# Benson formula for the rock-salt Madelung constant

**Result.** The Madelung constant of the rock-salt lattice, referred to the nearest-neighbour distance, is

$$M = 12\pi \sum_{\substack{m,n\ge 1\\ m,n\ \text{odd}}} \operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{m^2+n^2}\right) = 1.747565. \tag{1}$$

The derivation writes $M$ as an integral over a theta function, singles out one of the three equivalent lattice directions through an integration by parts, applies Poisson summation to the other two, and sums the one singled out in closed form.

## 1. Definition and conventions

Put an ion of charge $q$ at the origin and ions of charge $(-1)^{l_1+l_2+l_3}q$ at the points $d\,(l_1,l_2,l_3)$, where the $l_i$ are integers and $d$ is the nearest-neighbour distance. Let $r=\sqrt{l_1^2+l_2^2+l_3^2}$, a pure number. The sum of $1/r$ over the lattice diverges, so the alternating sum needs a stated summation convention. Here it is a Gaussian convergence factor:

$$M = -\lim_{\varepsilon\to0^+}\ \sum_{(l_1,l_2,l_3)\neq 0} (-1)^{l_1+l_2+l_3}\,\frac{e^{-\varepsilon r^2}}{r}. \tag{2}$$

With this sign the potential of all other ions at the origin is $-Mq/(4\pi\varepsilon_0 d)$.

## 2. The theta function and its Poisson form

For $t>0$ define

$$\theta(t)=\sum_{l=-\infty}^{\infty}(-1)^l e^{-l^2t},$$

which is $\theta_4$ at zero argument and nome $e^{-t}$. Poisson summation, $\sum_l f(l)=\sum_k\int_{-\infty}^{\infty} f(x)e^{-2\pi i kx}\,dx$, holds for the smooth, rapidly decaying function $f(x)=e^{-tx^2}e^{i\pi x}$. Each integral is Gaussian:

$$\int_{-\infty}^{\infty}e^{-tx^2-i\pi(2k-1)x}\,dx=\sqrt{\frac{\pi}{t}}\;e^{-\pi^2(2k-1)^2/(4t)} .$$

The odd numbers $2k-1$ occur in pairs of opposite sign, hence

$$\theta(t)=2\sqrt{\frac{\pi}{t}}\sum_{\substack{m\ge1\\ m\ \text{odd}}}e^{-\pi^2m^2/(4t)}. \tag{3}$$

Two bounds follow. Equation (3) gives $\theta(t)>0$. In the original series the terms alternate and decrease in size, so $0<1-\theta(t)<2e^{-t}$. Together, since $1-\theta^3=(1-\theta)(1+\theta+\theta^2)$,

$$0<1-\theta(t)^3<\min(1,\,6e^{-t}). \tag{4}$$

## 3. Mellin representation

For $r>0$,

$$\frac{e^{-\varepsilon r^2}}{r}=\frac{1}{\sqrt\pi}\int_0^\infty t^{-1/2}e^{-(t+\varepsilon)r^2}\,dt .$$

For $\varepsilon>0$ the sum of $e^{-\varepsilon r^2}/r$ over the lattice without the origin converges, so sum and integral in (2) may be exchanged. The sum over all sites factorises into $\theta(t+\varepsilon)^3$, and removing the origin subtracts 1:

$$M=\lim_{\varepsilon\to0^+}\frac{1}{\sqrt\pi}\int_0^\infty t^{-1/2}\left[1-\theta(t+\varepsilon)^3\right]dt .$$

By (4) the integrand is bounded by $t^{-1/2}\min(1,6e^{-t})$, which is integrable and independent of $\varepsilon$. Dominated convergence therefore shows that the limit exists and equals

$$M=\frac{1}{\sqrt\pi}\int_0^\infty t^{-1/2}\left[1-\theta(t)^3\right]dt. \tag{5}$$

## 4. Splitting by cubic symmetry

Integrate (5) by parts, with $2\sqrt t$ as the antiderivative of $t^{-1/2}$. The boundary term $2\sqrt t\,(1-\theta^3)$ vanishes at both ends by (4). What remains is

$$M=\frac{6}{\sqrt\pi}\int_0^\infty \sqrt t\;\theta(t)^2\,\theta'(t)\,dt,\qquad \theta'(t)=2\sum_{l=1}^{\infty}(-1)^{l+1}l^2e^{-l^2t}. \tag{6}$$

Termwise differentiation is allowed because the differentiated series converges uniformly on every interval $t\ge\delta>0$.

The factor 3 from differentiating $\theta^3$ expresses the equivalence of the three axes. Since $\int_0^\infty\sqrt t\,e^{-r^2t}\,dt=\sqrt\pi/(2r^3)$, equation (6) corresponds to replacing the summand $1/r=r^2/r^3$ by $3l_3^2/r^3$. The integral form carries out this replacement without rearranging a conditionally convergent series.

## 5. Poisson summation in two directions

Insert (3) for both factors of $\theta^2$ in (6) and keep the direct series for $\theta'$. With $R_{mn}=\sqrt{m^2+n^2}$,

$$M=48\sqrt\pi\sum_{\substack{m,n\ge1\\ \text{odd}}}\ \sum_{l=1}^{\infty}(-1)^{l+1}l^2\int_0^\infty t^{-1/2}\exp\!\left(-l^2t-\frac{\pi^2R_{mn}^2}{4t}\right)dt. \tag{7}$$

The prefactor is $(6/\sqrt\pi)\cdot4\pi\cdot2=48\sqrt\pi$. The exchange of sums and integral is justified below, once the integral is known.

**The integral.** For $a,b>0$ let $J=\int_0^\infty t^{-1/2}e^{-at-b/t}\,dt$. Substitute $t=u^2$ and complete the square:

$$J=2e^{-2\sqrt{ab}}\int_0^\infty e^{-w^2}\,du,\qquad w=\sqrt a\,u-\frac{\sqrt b}{u}.$$

As $u$ runs from 0 to $\infty$, $w$ increases from $-\infty$ to $\infty$. Solving for $u$ gives

$$u=\frac{w+\sqrt{w^2+4\sqrt{ab}}}{2\sqrt a},\qquad du=\frac{1}{2\sqrt a}\left(1+\frac{w}{\sqrt{w^2+4\sqrt{ab}}}\right)dw .$$

The second term in the bracket is odd in $w$ and integrates to zero against $e^{-w^2}$. The first gives $\sqrt\pi/(2\sqrt a)$, so

$$J=\sqrt{\frac{\pi}{a}}\;e^{-2\sqrt{ab}}. \tag{8}$$

With $a=l^2$ and $b=\pi^2R_{mn}^2/4$ the integral in (7) is $(\sqrt\pi/l)\,e^{-\pi lR_{mn}}$.

**The exchange.** Taking absolute values in (7) leaves the sum of $l\,e^{-\pi lR_{mn}}$ up to a constant. It converges because $R_{mn}\ge(m+n)/\sqrt2$. Fubini's theorem then permits the exchange, and

$$M=48\pi\sum_{\substack{m,n\ge1\\ \text{odd}}}\ \sum_{l=1}^{\infty}(-1)^{l+1}\,l\,e^{-\pi lR_{mn}}. \tag{9}$$

## 6. The remaining direction

For $0<x<1$, differentiating the geometric series $\sum_{l\ge0}(-x)^l=1/(1+x)$ and multiplying by $-x$ gives

$$\sum_{l=1}^\infty(-1)^{l+1}l\,x^l=\frac{x}{(1+x)^2}.$$

For $x=e^{-\pi R_{mn}}$ the right-hand side is

$$\frac{1}{\left(e^{\pi R_{mn}/2}+e^{-\pi R_{mn}/2}\right)^2}=\frac14\operatorname{sech}^2\!\left(\frac{\pi R_{mn}}{2}\right).$$

Inserted in (9), this turns $48\pi$ into $12\pi$ and yields (1). $\blacksquare$

## 7. Truncation error

Let $M_K$ be the part of (1) with $m+n\le2K$. There are $k$ pairs of positive odd numbers with $m+n=2k$. For each of them $\operatorname{sech}^2(\pi R_{mn}/2)<4e^{-\pi R_{mn}}\le4y^k$, where $y=e^{-\sqrt2\,\pi}$. All terms are positive, so

$$0<M-M_K<48\pi\sum_{k=K+1}^\infty k\,y^k=48\pi\,\frac{y^{K+1}\,(K+1-Ky)}{(1-y)^2}. \tag{10}$$

| $K$ | terms | $M_K$ | bound (10) |
|---|---|---|---|
| 1 | 1 | 1.73266601 | 0.042 |
| 2 | 3 | 1.74728246 | 7.5 × 10⁻⁴ |
| 3 | 6 | 1.74756114 | 1.2 × 10⁻⁵ |
| 6 | 21 | 1.74756459 | 3.3 × 10⁻¹¹ |

The last row supplies the value of $M$ used here.

## 8. Illustration: bulk modulus of KBr in the Born–Mayer model

**Premises.** The ions carry charges $\pm q$, with $q$ the elementary charge. They are static and at zero pressure, and the energy per ion pair is

$$U(d)=-\frac{Mq^2}{4\pi\varepsilon_0d}+B\,e^{-d/\rho}.$$

The first term is the site energy $-Mq^2/(4\pi\varepsilon_0d)$ of two ions, halved to count each interaction once. The constant $B$ contains the repulsion of all contacts per pair.

**Equilibrium.** At the equilibrium distance $d_0$, $U'(d_0)=0$ fixes $B$:

$$\frac{B}{\rho}\,e^{-d_0/\rho}=\frac{Mq^2}{4\pi\varepsilon_0d_0^2}.$$

The second derivative is then

$$U''(d_0)=-\frac{2Mq^2}{4\pi\varepsilon_0d_0^3}+\frac{B}{\rho^2}e^{-d_0/\rho}=\frac{Mq^2}{4\pi\varepsilon_0d_0^3}\left(\frac{d_0}{\rho}-2\right).$$

**Bulk modulus.** The cubic cell has edge $a=2d$ and holds four ion pairs, so the volume per pair is $V=2d^3$ and $dV=6d^2\,dd$. Because $U'(d_0)=0$, $d^2U/dV^2=U''(d_0)/(36d_0^4)$ at equilibrium. The bulk modulus $\mathcal B=V\,d^2U/dV^2$ becomes

$$\mathcal B=\frac{U''(d_0)}{18\,d_0}=\frac{Mq^2}{72\pi\varepsilon_0d_0^4}\left(\frac{d_0}{\rho}-2\right). \tag{11}$$

**Numbers.** The compiled lattice constant of KBr at 300 K is $a=6.6$ Å (Wikipedia), so $d_0=a/2=3.30$ Å. The repulsion range is an assumed parameter, $\rho=0.34$ Å. Equation (11) with $M$ from (1) gives

$$\mathcal B=14.6\ \text{GPa}.$$

This is the model's value for the assumed $\rho$. The compiled bulk modulus is 15.4 GPa (Toher 2017), and the ratio of model value to compiled value is 0.945.

How strongly does the model's bulk modulus depend on the assumed repulsion range? The plot shows $\mathcal B$ from (11) against $\rho$, with $d_0=3.30$ Å and $M$ held fixed. The curve falls as $\rho$ grows and meets the compiled value at $\rho=0.325$ Å, slightly below the assumed range.

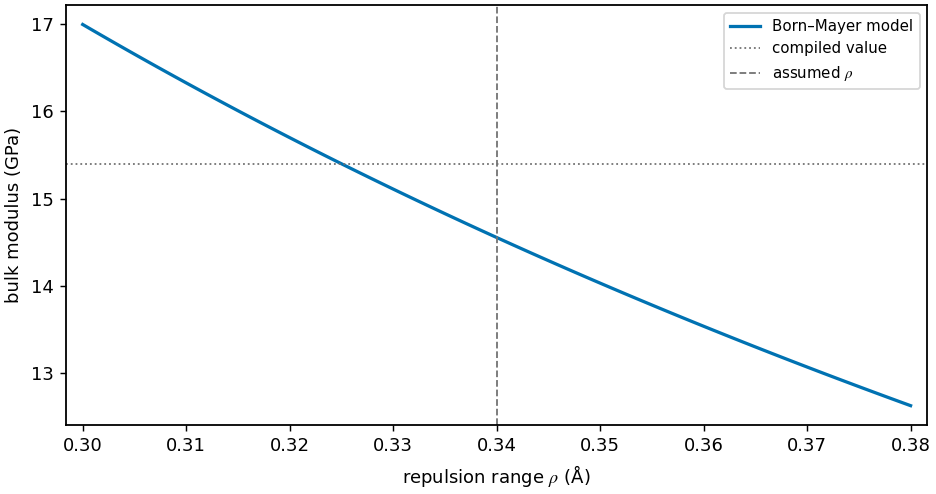

At fixed $d_0$ and $\rho$, $\mathcal B$ is proportional to $M$. Keeping the single term $m=n=1$ of Benson's series therefore lowers the model's bulk modulus by 0.85 %.